## Geometry, premises and conventions

I want the ratio of growth rates at the bottom and top of a contact hole during chemical vapour deposition. The hole is a circular cylinder of diameter $d$ and depth $H$. The coordinate $z$ runs from the mouth, $z=0$, to the bottom, $z=H$. The aspect ratio is $a=H/d$.

My premises are these.

1. Molecules in the hole collide with the walls and not with each other (Knudsen transport). They are treated as points.
2. At each wall impact a molecule reacts with probability $s$. Otherwise it leaves in a random direction distributed by the cosine law, with no memory of its arrival.
3. The reaction is first order and the wall is isothermal, so $s$ depends neither on the impact flux nor on depth. Reaction products do not affect the precursor's transport or its reaction.
4. The gas is in a steady state, and the bore is fixed and uniform. The result is therefore an instantaneous ratio for that bore.
5. The hole is long, $a\gg1$, and the sticking is small, $\sqrt{3s}\ll1$. I use the flight statistics of an infinite tube throughout the depth and replace the emission profile near each cross-section by its tangent line.
6. The bottom disc consumes so little that I set the net molecular current into it to zero. I restore this current later to obtain a condition for the premise.

Let $\Gamma(z)$ be the number of impacts per unit wall area and time. If each reacted molecule adds a film volume $\Omega$, the thickness growth rate is

$$
g(z)=\Omega s\,\Gamma(z).
$$

With $\Omega$ and $s$ uniform, the step coverage is

$$
S\equiv\frac{g(H)}{g(0)}=\frac{\Gamma(H)}{\Gamma(0)} .
$$

Here "top" means the sidewall at the mouth. Using the flat surface outside the hole as the reference would require the further premise that its impact flux equals $\Gamma(0)$.

## One flight from wall to wall

I first need the axial distance $\zeta$ that a molecule covers between leaving the wall and hitting it again.

At the point of emission I measure the polar angle $\beta$ from the tube axis, with $0<\beta<\pi$. The azimuth $\alpha$ is measured about that axis from the inward wall normal, with $-\pi/2<\alpha<\pi/2$. The component of the unit direction vector along the normal is $\sin\beta\cos\alpha$, and the solid-angle element is $\sin\beta\,d\beta\,d\alpha$. The cosine law then reads

$$
dP=\frac{1}{\pi}\,(\sin\beta\cos\alpha)\,\sin\beta\,d\beta\,d\alpha .
$$

It is normalised, because the $\alpha$ integral of $\cos\alpha$ is 2 and the $\beta$ integral of $\sin^2\beta$ is $\pi/2$.

Projected on the cross-section, the flight is a chord of a circle of diameter $d$, at angle $\alpha$ to the diameter through the starting point. Its length $t$ satisfies

$$
\left(t\cos\alpha-\frac d2\right)^2+t^2\sin^2\alpha=\frac{d^2}{4}.
$$

Expanding gives $t^2-td\cos\alpha=0$, whose nonzero root is $t=d\cos\alpha$. If the full flight length is $\ell$, its projection is $\ell\sin\beta=d\cos\alpha$. The axial displacement is therefore

$$
\zeta=\ell\cos\beta=d\cos\alpha\cot\beta .
$$

Replacing $\beta$ by $\pi-\beta$ reverses $\zeta$ and leaves the probability unchanged, so flights up and down are equally likely. The mean absolute displacement is finite:

$$
\langle|\zeta|\rangle=\frac d\pi
\int_{-\pi/2}^{\pi/2}\cos^2\alpha\,d\alpha
\int_0^\pi|\cos\beta|\sin\beta\,d\beta=\frac d2 .
$$

For the mean square, the factor $\sin^2\beta$ in the probability cancels the denominator of $\cot^2\beta$:

$$
\langle\zeta^2\rangle=\frac{d^2}{\pi}
\int_{-\pi/2}^{\pi/2}\cos^3\alpha\,d\alpha
\int_0^\pi\cos^2\beta\,d\beta
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2
=\frac{2d^2}{3}.
$$

This second moment carries the tube geometry into the transport law.

## From flights to a current

Let $\Lambda(z)$ be the number of molecules emitted by the wall per unit axial length and time. Of the $\pi d\,\Gamma$ molecules that arrive per unit length and time, a fraction $1-s$ leaves again:

$$
\Lambda(z)=(1-s)\pi d\,\Gamma(z).
$$

I now count crossings of the plane at $z$. Near it, premise 5 gives $\Lambda(z+x)=\Lambda_0+\Lambda_1x$, with $\Lambda_0=\Lambda(z)$ and $\Lambda_1=\Lambda'(z)$.

A flight with displacement $+q$, where $q>0$, crosses the plane if it starts at $-q<x<0$. A flight with displacement $-q$ crosses if it starts at $0<x<q$. The two signs have equal probability, so flights of absolute displacement $q$ contribute the net downward current

$$
\frac12\left[\int_{-q}^{0}(\Lambda_0+\Lambda_1x)\,dx
-\int_0^q(\Lambda_0+\Lambda_1x)\,dx\right]
=-\frac{\Lambda_1q^2}{2}.
$$

The uniform part cancels. This cancellation remains valid after averaging because $\langle|\zeta|\rangle$ is finite. Averaging over $q=|\zeta|$ gives the net current $K$, in molecules per unit time and positive towards the bottom:

$$
K(z)=-\frac{\langle\zeta^2\rangle}{2}\Lambda'(z)
=-(1-s)\frac{\pi d^3}{3}\,\Gamma'(z).
$$

To connect this with the usual diffusion coefficient, I write $\Gamma=n\bar v/4$, where $n$ is the number density and $\bar v$ the mean speed of an isotropic Maxwellian gas. At leading order in $s$,

$$
K=-\frac{\pi d^2}{4}\left(\frac{d\bar v}{3}\right)\frac{dn}{dz}.
$$

The bracket is the Knudsen diffusivity $D_K=d\bar v/3$. The mean speed appears in both transport and impact rate, so it drops out when the equations are written in terms of $\Gamma$.

## Balance on a slice of the hole

Between $z$ and $z+dz$ the sidewall area is $\pi d\,dz$, and it consumes $\pi d\,s\Gamma\,dz$ molecules per unit time. In steady state the current entering the slice minus the current leaving it equals this loss:

$$
K(z)-K(z+dz)=\pi d\,s\Gamma(z)\,dz .
$$

Dividing by $dz$ and taking the limit gives $-K'=\pi d\,s\Gamma$. Inserting the current,

$$
(1-s)\frac{\pi d^3}{3}\Gamma''=\pi d\,s\Gamma
\quad\Longrightarrow\quad
\Gamma''=\frac{3s}{(1-s)d^2}\Gamma .
$$

For small sticking I replace $1-s$ by 1 and define

$$
\kappa=\frac{\sqrt{3s}}{d},\qquad \Gamma''=\kappa^2\Gamma .
$$

The length $1/\kappa$ sets the scale of the depth profile. Since $\kappa d=\sqrt{3s}$, the small-sticking condition in premise 5 says that this length is much greater than the diameter.

## Boundary conditions and step coverage

The general solution, written from the bottom upwards, is

$$
\Gamma(z)=A\cosh[\kappa(H-z)]+B\sinh[\kappa(H-z)] .
$$

Setting $z=H$ gives $A=\Gamma(H)$. Differentiating and then setting $z=H$ gives $\Gamma'(H)=-\kappa B$. Zero current into the bottom requires $\Gamma'(H)=0$, hence $B=0$ and

$$
\Gamma(z)=\Gamma(H)\cosh[\kappa(H-z)] .
$$

At the mouth, $\Gamma(0)=\Gamma(H)\cosh(\kappa H)$. With the dimensionless depth

$$
\phi=\kappa H=\frac Hd\sqrt{3s}=a\sqrt{3s},
$$

the step coverage is

$$
\boxed{S=\frac{g(H)}{g(0)}=\frac{1}{\cosh\!\left[(H/d)\sqrt{3s}\right]}} .
$$

The incoming flux sets the scale of both growth rates and cancels from their ratio. At fixed $s$, holes with the same aspect ratio have the same step coverage under these premises.

At equal aspect ratio, a larger sticking probability gives a lower step coverage, as the plot of $S$ against $H/d$ shows for three assumed values, $s=$ 2 × 10⁻⁵, 2 × 10⁻⁴ and 0.002, each held fixed along its curve. Every curve falls with increasing aspect ratio, and the one for the largest $s$ comes close to zero within the range shown.

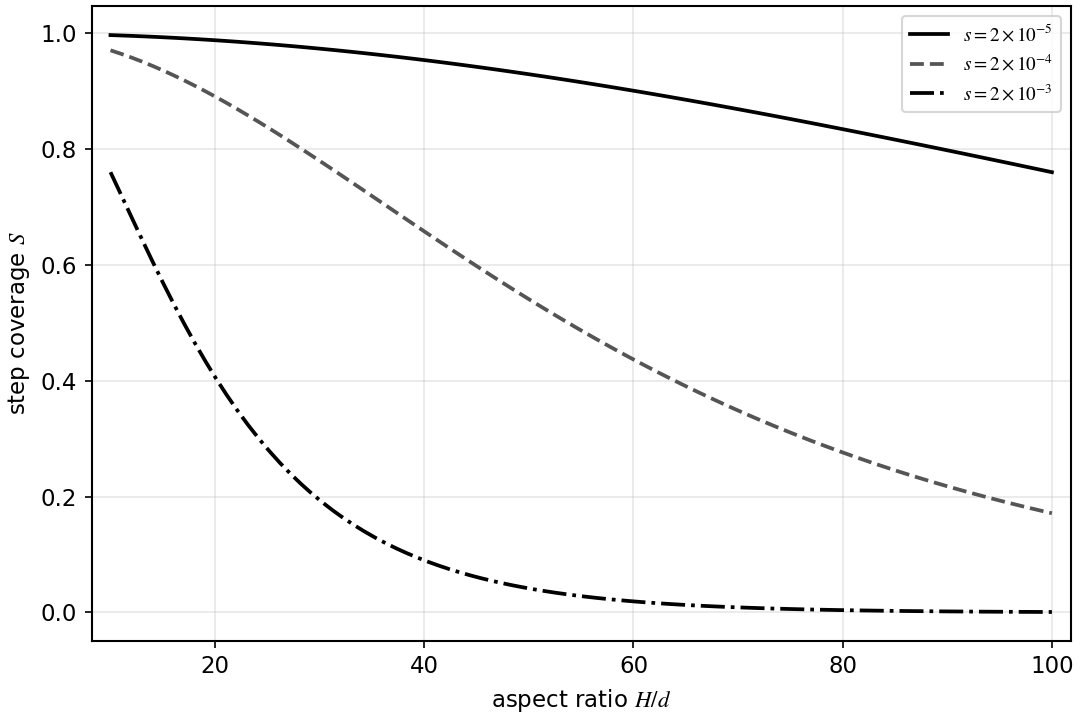

## Conservation check

The current through the mouth must feed all the growth on the sidewall. From the profile, at leading order in $s$,

$$
K(0)=\frac{\pi d^3}{3}\,\kappa\,\Gamma(H)\sinh\phi .
$$

The total consumption on the sidewall is

$$
\int_0^H\pi d\,s\Gamma(z)\,dz
=\frac{\pi d\,s}{\kappa}\Gamma(H)\sinh\phi .
$$

The two agree because $\kappa^2=3s/d^2$. Dividing the total consumption by its value for a uniform flux $\Gamma(0)$ gives the depth-averaged sidewall rate relative to the top:

$$
\frac{\bar g}{g(0)}=\frac{\tanh\phi}{\phi}.
$$

This average is a different measure from $S$, which compares the two ends.

## What the bottom premise requires

I now let the bottom disc react with the same probability $s$ and take its impact flux to be $\Gamma(H)$. Its area is $\pi d^2/4$, so the boundary condition becomes

$$
-\frac{\pi d^3}{3}\Gamma'(H)=\frac{\pi d^2}{4}s\Gamma(H)
\quad\Longrightarrow\quad
\Gamma'(H)=-\frac{3s}{4d}\Gamma(H).
$$

Using $\Gamma'(H)=-\kappa B$,

$$
\frac{B}{\Gamma(H)}=\frac{3s}{4\kappa d}=\frac{\sqrt{3s}}4 .
$$

The step coverage with bottom consumption is therefore

$$
S_{\mathrm b}=\frac{1}{\cosh\phi+\frac{\sqrt{3s}}4\sinh\phi}
=\frac{S}{1+\frac{\sqrt{3s}}4\tanh\phi}.
$$

Since $\tanh\phi<1$, the added term in the last denominator is below $\sqrt{3s}/4$. Within this boundary model, small $\sqrt{3s}$ is thus sufficient for premise 6.

## Sensitivity and the inverse problem

From $\ln S=-\ln\cosh\phi$ and $\phi=a\sqrt{3s}$ I obtain

$$
\frac{\partial\ln S}{\partial\ln a}=-\phi\tanh\phi,
\qquad
\frac{\partial\ln S}{\partial\ln s}=-\frac\phi2\tanh\phi .
$$

A small fractional increase in aspect ratio lowers $\ln S$ twice as much as the same fractional increase in sticking probability.

For a required coverage $S_*$, with $0<S_*<1$, solving for the sticking probability gives the upper limit

$$
s_{\max}=\frac{[\operatorname{arcosh}(1/S_*)]^2}{3a^2}.
$$

A simpler sufficient condition follows from a lower bound on $S$. Consider

$$
f(\phi)=\frac1{\cosh\phi}-1+\frac{\phi^2}{2},\qquad
f'(\phi)=\phi-\frac{\tanh\phi}{\cosh\phi}.
$$

For $\phi\ge0$, $\tanh\phi\le\phi$ and $1/\cosh\phi\le1$, so $f'\ge0$. Since $f(0)=0$, $f$ is nonnegative and

$$
S\ge1-\frac{\phi^2}{2}=1-\frac32sa^2 .
$$

Hence $s\le2(1-S_*)/(3a^2)$ guarantees the required coverage within the model. At fixed $S_*$, both limits on $s$ fall as $1/a^2$.

## Numerical illustration: ruthenium growth in a contact

I take a model ruthenium deposition process in a contact of aspect ratio 20:1. The diameter is 20 nm, so the depth is 400 nm. The sticking probability is an assumed parameter, $s=$ 2 × 10⁻⁴. The results belong to this model process and not to a particular ruthenium precursor.

The profile length is $1/\kappa=$ 816 nm, and the dimensionless depth is $\phi=$ 0.490. The step coverage is

$$S=\frac1{\cosh\phi},$$

which evaluates to **0.891**. The depth-averaged sidewall rate is 0.927 of the rate at the top.

I can now check two of the simplifications with the formulas above:

- Including bottom consumption changes the coverage to 0.888, a relative reduction of 0.28 %.
- Keeping the factor $1-s$ in the balance equation, with zero bottom current, gives a relative reduction of 0.0022 %.

If the required coverage is 0.95, the inverse formula gives $s_{\max}=$ 8.70 × 10⁻⁵. The simpler sufficient condition gives 8.33 × 10⁻⁵. The assumed sticking probability exceeds $s_{\max}$, so this model process misses the requirement. Meeting it at the same aspect ratio requires reducing $s$ by a factor of at least 2.30.